On the signs. Light of wavelength λ travels through vacuum toward +z, with k = 2π/λ and time factor exp(−iωt). Beam angles lie in the x–z plane and count positive from +z toward +x. The electric field points along y, so one scalar E describes it, and the intensity is I = |E|². Best focus is z = 0. A thin recording layer lies at z = F, so positive defocus moves the wafer away from the optics.

On why the grating needs three levels. One plane wave gives uniform intensity, so two are the fewest that form fringes. Model the mask, in wafer-scale coordinates, by a transmission t(x) of period p, lit coherently at normal incidence. Order m travels at an angle whose sine is mλ/p and has amplitude

cₘ = (1/p) ∫ t(x) exp(−2πimx/p) dx,

integrated over one period. We want orders 0 and +1 without order −1. A two-valued t is a constant plus a complex multiple of a real function, and the coefficients of a real function at ±1 are complex conjugates. Then |c₋₁| = |c₁|, so at least three values are needed.

On a grating that works. Take t = exp(−iπ/4) for −p/4 < x < 0, t = exp(+iπ/4) for 0 < x < p/4, and t = 0 on the remaining half period. The two open strips contribute sin(πm/4)/(πm) times exp[±iπ(m − 1)/4]. Their sum is

cₘ = 2 sin(πm/4) cos[π(m − 1)/4]/(πm).

Hence c₋₁ = 0, c₁ = √2/π and, as a limit, c₀ = √2/4.

For λ = 13.5 nm and beams at a₀ = 0° and a₁ = 12°, the period is p = λ/sin a₁ = 64.9 nm. Assume an aberration-free pupil of numerical aperture 0.33 that passes orders unchanged. This aperture lies between sin a₁ = 0.208 and 2 sin a₁ = 0.416, so it blocks all orders with |m| ≥ 2. Two modes remain.

On the two-mode solution. At the wafer,

E = c₀ exp(ikF) + c₁ exp[i(2πx/p + kF cos a₁)],

I = 1/8 + 2/π² + (1/π) cos[2π(x/p − F/L)],

where L = λ/(1 − cos a₁) = 618 nm. The oblique wave gains phase along z more slowly than the axial wave, and accumulates 2π less phase over the distance L. The maximum that sits at x = 0 in focus moves to

Δx = Fp/L = F(1 − cos a₁)/sin a₁ = F tan(a₁/2).

The contrast (Imax − Imin)/(Imax + Imin) equals 0.972 at every F. A layer with an intensity threshold between Imin and Imax prints lines symmetric about the extrema, so dose changes their width and leaves their centres fixed.

On the general statement. Take two plane waves at distinct angles a₀ and a₁, with nonzero amplitudes A₀ and A₁, the second carrying an extra factor exp(iφ). Then I = A₀² + A₁² + 2A₀A₁ cos ψ, with

ψ = k[x(sin a₁ − sin a₀) + F(cos a₁ − cos a₀)] + φ.

Put ā = (a₀ + a₁)/2 and δ = (a₁ − a₀)/2. The sum-to-product identities give

ψ = 2k sin δ (x cos ā − F sin ā) + φ.

Holding ψ constant yields

Δx = F tan[(a₀ + a₁)/2].

The fringe planes thus run parallel to the bisector of the beams. No small-angle expansion was used, and the amplitudes have dropped out. Beams with a₀ = −a₁ give no shift. The model is the case a₀ = 0, with slope tan ā = 0.1051.

On the factor of two. The mirrored grating t(−x) exchanges cₘ and c₋ₘ, which reverses the angles and the shift. Let both gratings share the defocus F and a placement error u. Their displacements from the design positions are u + F tan ā and u − F tan ā. The difference, read like an overlay error, is free of u:

D = 2F tan ā, so F = D/(2 tan ā).

The table compares the numerically located maximum of the model's |E|² with the general formula. All entries are in nm.

F | located maximum | F tan ā | D
−40 | -4.204 | -4.204 | -8.408
20 | 2.102 | 2.102 | 4.204
60 | 6.306 | 6.306 | 12.613

A reading of D = 3 nm means F = 14.3 nm. Fringe positions fix D modulo p, and therefore F modulo L/2. The reading is unique within |F| < L/4 = 154 nm.

On what mirroring does not cancel. Suppose the oblique beam of each grating gains the same extra phase φ. The two patterns move by −φp/(2π) and +φp/(2π), just as they would under a defocus of −φL/(2π). An assumed φ of 1° thus biases the model's focus reading by −1.72 nm.

On the missing order. Restore a real amplitude c₋₁ = rc₁ with 0 ≤ r ≤ 1, and write θ = 2πF/L. The first spatial harmonic of I becomes

2c₀c₁[(1 + r) cos θ cos(2πx/p) + (1 − r) sin θ sin(2πx/p)].

Its displacement obeys

tan(2πΔx/p) = [(1 − r)/(1 + r)] tan θ.

An assumed r = 0.1 multiplies the slope at best focus by 0.818. At r = 1 the harmonic scales as cos θ and does not travel. At r = 0 the two-beam law returns, linear in F.

The plot below follows the displacement Δx of the first harmonic continuously through focus for r = 0, 0.1, 1/2 and 4/5, with p = 64.9 nm and L = 618 nm held fixed. As r grows, the straight two-beam line bends toward a staircase, flatter at best focus and steeper near F = ±L/4. All the curves meet at F = 0 and again at F = ±L/4, where Δx = ±p/4.

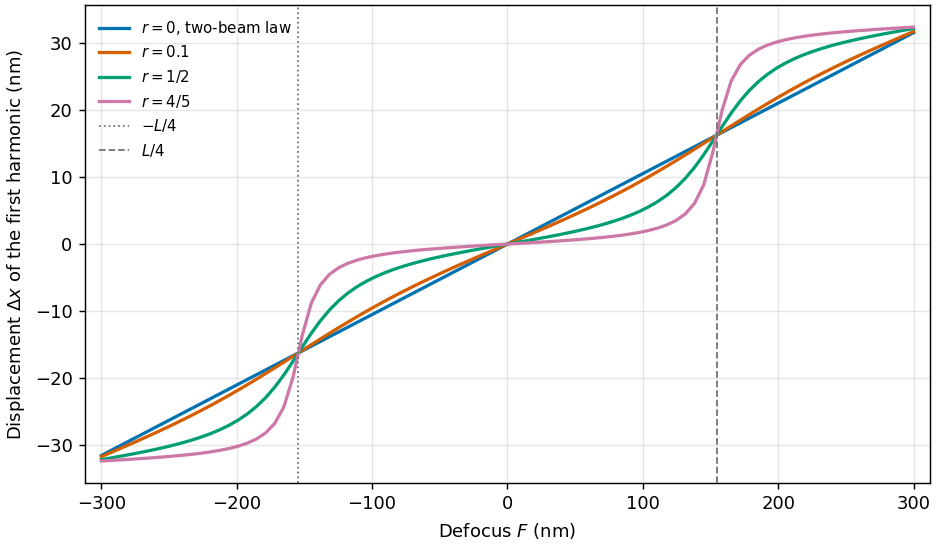

